Question: Why does the Weibull scale of a bump chain fall as n^(−1/b)?

I have a daisy chain of 100 equivalent flip-chip bumps under temperature cycling. The bumps fail independently, and the life of each one is Weibull with scale H and shape b. I want the distribution of the first failure among n such joints. The claim I want to understand is that it is again Weibull, with the same shape b and with scale H n^(−1/b). Why does the shape survive, where does the exponent −1/b come from, and what does it do to the life of my chain?

Answer

The chain survives when every joint survives, so the survival probabilities multiply. Multiplying n equal Weibull survival functions puts a factor n into the exponent, and a power law in t can absorb that factor into its scale. The steps follow, with the premises first.

PREMISES AND NOTATION

Life is counted in load cycles and treated as a continuous variable t ≥ 0. The scale H is in cycles too, the shape b is a pure number, and both are positive. "ln" is the natural logarithm, P(...) is a probability and E[...] is an expected value.

(P1) Joint i, with i = 1, ..., n, has a life T_i. This is the number of cycles after which it opens electrically if the common load cycle continues unchanged.

(P2) All joints have the same two-parameter Weibull life:

S(t) = P(T_i > t) = exp[−(t/H)^b].

The failure probability is F(t) = 1 − S(t). At t = H the survival probability is exp(−1) for every b, which gives H its meaning.

(P3) The lives are mutually independent. In particular,

P(T_1 > t, ..., T_n > t) = P(T_1 > t) × ... × P(T_n > t).

(P4) The joints are electrically in series, and the traces and pads between them stay conducting. The load on each joint stays at its common value at least until the first joint opens.

STEP 1: THE CHAIN LIFE IS A MINIMUM

A series circuit conducts as long as all its elements conduct. By P4 the joints are the elements that can open, so the chain fails when the first joint opens. Its life is

T_min = min(T_1, ..., T_n).

An open joint may pass its mechanical load on to its neighbours. That happens after T_min, so it cannot change T_min. The lives in P1 are defined for an unchanged load, and up to the first failure this is the load that the joints carry.

STEP 2: SURVIVAL PROBABILITIES MULTIPLY

The event T_min > t is the same as the event that all T_i > t. If the smallest life exceeds t, then so does every other life. Conversely, if all n lives exceed t, then the smallest does, because it is one of them. Therefore

S_n(t) = P(T_min > t) = P(T_1 > t, ..., T_n > t).

Independence turns the right-hand side into a product, and equality of the joints makes the n factors the same:

S_n(t) = S(t)^n.

The corresponding product of failure probabilities, F(t)^n, answers another question. It is the probability that all joints have T_i ≤ t, which describes the largest of the lives and not the smallest.

STEP 3: INSERT THE WEIBULL LAW

Raising an exponential to the power n multiplies its exponent by n:

S_n(t) = (exp[−(t/H)^b])^n = exp[−n (t/H)^b].

Since n and b are positive, n = (n^(1/b))^b. The factor n can therefore move inside the bracket that carries the power b:

n (t/H)^b = (n^(1/b) t/H)^b = (t/H_n)^b,

with

H_n = H n^(−1/b).

The survival function of the chain is thus

S_n(t) = exp[−(t/H_n)^b].

This has the form in P2, with H replaced by H_n and b unchanged. A survival function given for all t fixes the distribution, so T_min is Weibull with shape b and scale H n^(−1/b). This is the claimed result.

STEP 4: THE TWO PARAMETERS ARE UNIQUE

Could the same curve be written with another shape and a different scale? Suppose that a Weibull law with scale A and shape B gives the same survival probability for all t > 0:

exp[−(t/A)^B] = exp[−n (t/H)^b].

Take the logarithm, change the sign, and take the logarithm again:

B ln t − B ln A = b ln t − b ln H + ln n.

Both sides are straight lines in the variable ln t, and they agree for all its values. Their slopes must agree, so B = b. Their constant terms must agree as well, so

ln A = ln H − (ln n)/b,

which is A = H n^(−1/b). No other pair of parameters describes the first failure.

STEP 5: THE SAME RESULT FROM THE DENSITY

The density of a single life is f(t) = −dS/dt, or

f(t) = (b/H) (t/H)^(b−1) exp[−(t/H)^b].

For the first failure to fall between t and t + dt, one joint must fail in that interval while the other n − 1 survive it. There are n choices for the joint that fails, and two failures in the same interval contribute at order dt², so

f_n(t) = n f(t) S(t)^(n−1) = n (b/H) (t/H)^(b−1) exp[−n (t/H)^b].

Now use n H^(−b) = H_n^(−b), which is the definition of H_n raised to the power −b. It gives

f_n(t) = (b/H_n) (t/H_n)^(b−1) exp[−(t/H_n)^b],

the Weibull density with scale H_n and shape b.

WHERE THE EXPONENT −1/b COMES FROM

The hazard rate is the failure rate of units that have survived to time t. For one joint it is

h(t) = f(t)/S(t) = (b/H) (t/H)^(b−1).

For the chain, f_n/S_n = n f/S = n h(t). Having n joints multiplies the hazard rate by n at each t. It leaves the power of t alone, and that power carries the shape b.

The accumulated hazard is the integral of the hazard rate from 0 to t. It equals (t/H)^b for one joint and n (t/H)^b for the chain. The scale of a Weibull law is the time at which the accumulated hazard reaches 1. For the chain this condition reads

n (H_n/H)^b = 1.

Hazard accumulates as the power b of time, so dividing the required hazard per joint by n divides the time by n^(1/b). Three cases show the role of b for n > 1:

• b = 1: the hazard rate is constant, and H_n = H/n.

• b > 1: the hazard rate grows with time. The scale is divided by n^(1/b), which is smaller than n. As b → ∞ this factor tends to 1, because lives without scatter have a minimum equal to the common life.

• b < 1: the hazard rate falls with time, so the early cycles carry the higher rate. The scale is divided by n^(1/b), which is larger than n.

MEAN, MEDIAN AND SCATTER

The result can be stated as a rescaling of time. The variable n^(−1/b) T_1 has the survival function

P(n^(−1/b) T_1 > t) = S(n^(1/b) t) = exp[−n (t/H)^b],

which is S_n(t). The first failure of the array is therefore distributed like the life of one joint multiplied by n^(−1/b). Every quantile is multiplied by this factor, and so are the mean and the standard deviation. The ratio of standard deviation to mean does not depend on n.

For explicit values, let t_p be the time by which a fraction p of such chains has failed. Setting S_n(t_p) = 1 − p and solving for t_p gives

t_p = H_n [−ln(1 − p)]^(1/b).

The median is the case p = 1/2, that is, H_n (ln 2)^(1/b).

The mean of a non-negative variable is the integral of its survival function from 0 to ∞. Substitute u = (t/H_n)^b, so that t = H_n u^(1/b) and dt = (H_n/b) u^(1/b − 1) du:

E[T_min] = ∫ exp[−(t/H_n)^b] dt = (H_n/b) ∫ u^(1/b − 1) e^(−u) du.

Both integrals run from 0 to ∞. The last one is the gamma function Γ(1/b), and (1/b) Γ(1/b) = Γ(1 + 1/b), so

E[T_min] = H_n Γ(1 + 1/b) = H n^(−1/b) Γ(1 + 1/b).

CHANGING THE ARRAY SIZE, AND GOING BACK TO ONE JOINT

Apply the result to arrays of m and n joints that obey the same premises. The single-joint scale cancels from the ratio:

H_m/H_n = (n/m)^(1/b).

Doubling the number of joints thus multiplies the scale by 2^(−1/b), whatever the starting size.

On a Weibull plot the vertical axis is y = ln[−ln S] and the horizontal axis is ln t. The chain gives

y = b ln t − b ln H + ln n.

Its line is parallel to that of one joint. It lies higher by ln n or, read horizontally, further left by (ln n)/b.

The relation can also be inverted. If the chain scale H_n and the shape b are known, the scale of one joint is

H = H_n n^(1/b).

An error in b enters this conversion through the exponent. At fixed H_n and n,

d(ln H)/db = −(ln n)/b².

For n > 1, a shape that is taken too high therefore gives a joint scale that is too low, and the sensitivity grows with ln n.

WHAT EACH PREMISE CONTRIBUTES

Equal scales. Let the joints keep a common shape b but have different scales H_i. The product in Step 2 becomes

S_n(t) = exp[−t^b Σ H_i^(−b)].

This is still Weibull with shape b, and its scale H_c follows from

H_c^(−b) = Σ H_i^(−b).

With n equal scales the sum is n H^(−b), which returns H_c = H n^(−1/b). Equality of the scales thus supplies the factor n, while the common shape supplies the Weibull form.

Equal shapes. Take two joints with shapes b_1 ≠ b_2 and write a_i = (t/H_i)^(b_i). Then −ln S_2 = a_1 + a_2, and the slope of the Weibull plot is

dy/d(ln t) = (b_1 a_1 + b_2 a_2)/(a_1 + a_2).

This is an average of b_1 and b_2 with weights a_1 and a_2. The ratio a_1/a_2 varies as t^(b_1 − b_2), so the slope changes with time. A Weibull law has a constant slope, hence the first failure of this pair is not Weibull.

Independence. Suppose instead that all joints of a chain share one random life, T_1 = T_2 = ... = T_n. Each joint still obeys P2, but now T_min = T_1 and the scale stays at H for every n. The marginal Weibull law alone does not give the factor n^(−1/b).

A less extreme case is a random condition Z shared by all joints of one chain, such as a common bump height. Given Z, let the joints be independent with survival probability s(t, Z). The single-joint curve over the whole population is E[s], and the chain survives with probability E[s^n]. The function x^n is convex for 0 ≤ x ≤ 1 and n ≥ 1, so Jensen's inequality gives

E[s^n] ≥ (E[s])^n.

With such shared variation, the product rule applied to the population curve never overstates the survival of the chain.

Zero threshold. If no joint can fail before a time g, replace t by t − g in P2 for t ≥ g. Steps 2 and 3 go through with t − g in place of t. The first failure has the same threshold g, the same shape b, and the scale H n^(−1/b). The factor n^(−1/b) then applies to the life in excess of g and not to the total life.

NUMERICAL ILLUSTRATION: A CHAIN OF 100 FLIP-CHIP BUMPS

Take a model chain with n = 100 that satisfies P1 to P4. The assumed parameters of one bump are H = 6000 cycles and b = 4. The results below belong to this model.

The size factor is

n^(−1/b) = 0.316,

and the chain scale is

H_n = H n^(−1/b) = 1897 cycles.

The shape of the chain life is still b = 4. The mean and median follow from the formulas above:

• Mean life of one bump: 5438 cycles.
• Mean life of the chain: 1720 cycles.
• Median life of the chain: 1731 cycles.

A direct multiplication confirms the scale. At t = H_n one bump survives with probability exp[−(H_n/H)^b] = 0.9900. Raised to the power 100, this gives 0.368, which is exp(−1), as the definition of a Weibull scale requires.

The lines for one bump and for the chain are parallel, and the chain line reaches an accumulated hazard of 1 at H_n = 1897 cycles, well before the single bump does at H = 6000 cycles. Plotted is the accumulated hazard, (t/H)^b for one bump and n (t/H)^b for the chain, against t on logarithmic axes, with n = 100, b = 4 and H held fixed. The vertical distance between the lines is the factor n, and the horizontal distance is the factor n^(1/b) that divides the scale.

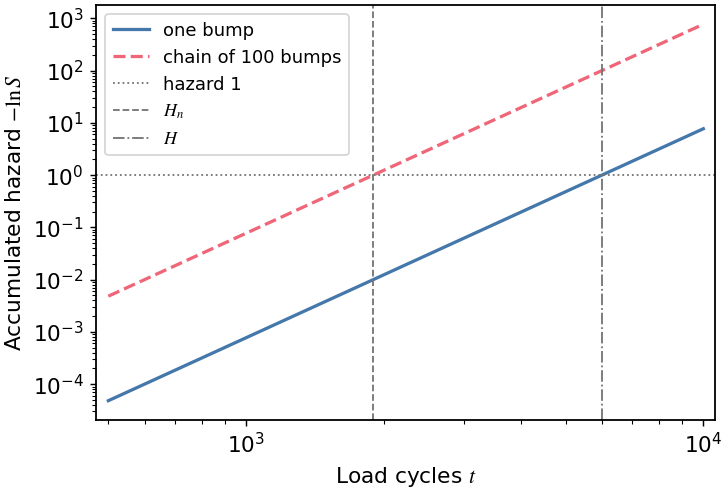

Now let the test last 1000 cycles. The probability that a given bump has failed by then is

F = 1 − exp[−(t/H)^b] = 0.0771 %.

The probability that the chain has failed is

F_n = 1 − exp[−n (t/H)^b] = 7.43 %.

The chain is far more likely to fail within the test than any given one of its bumps, although its life has the same Weibull shape.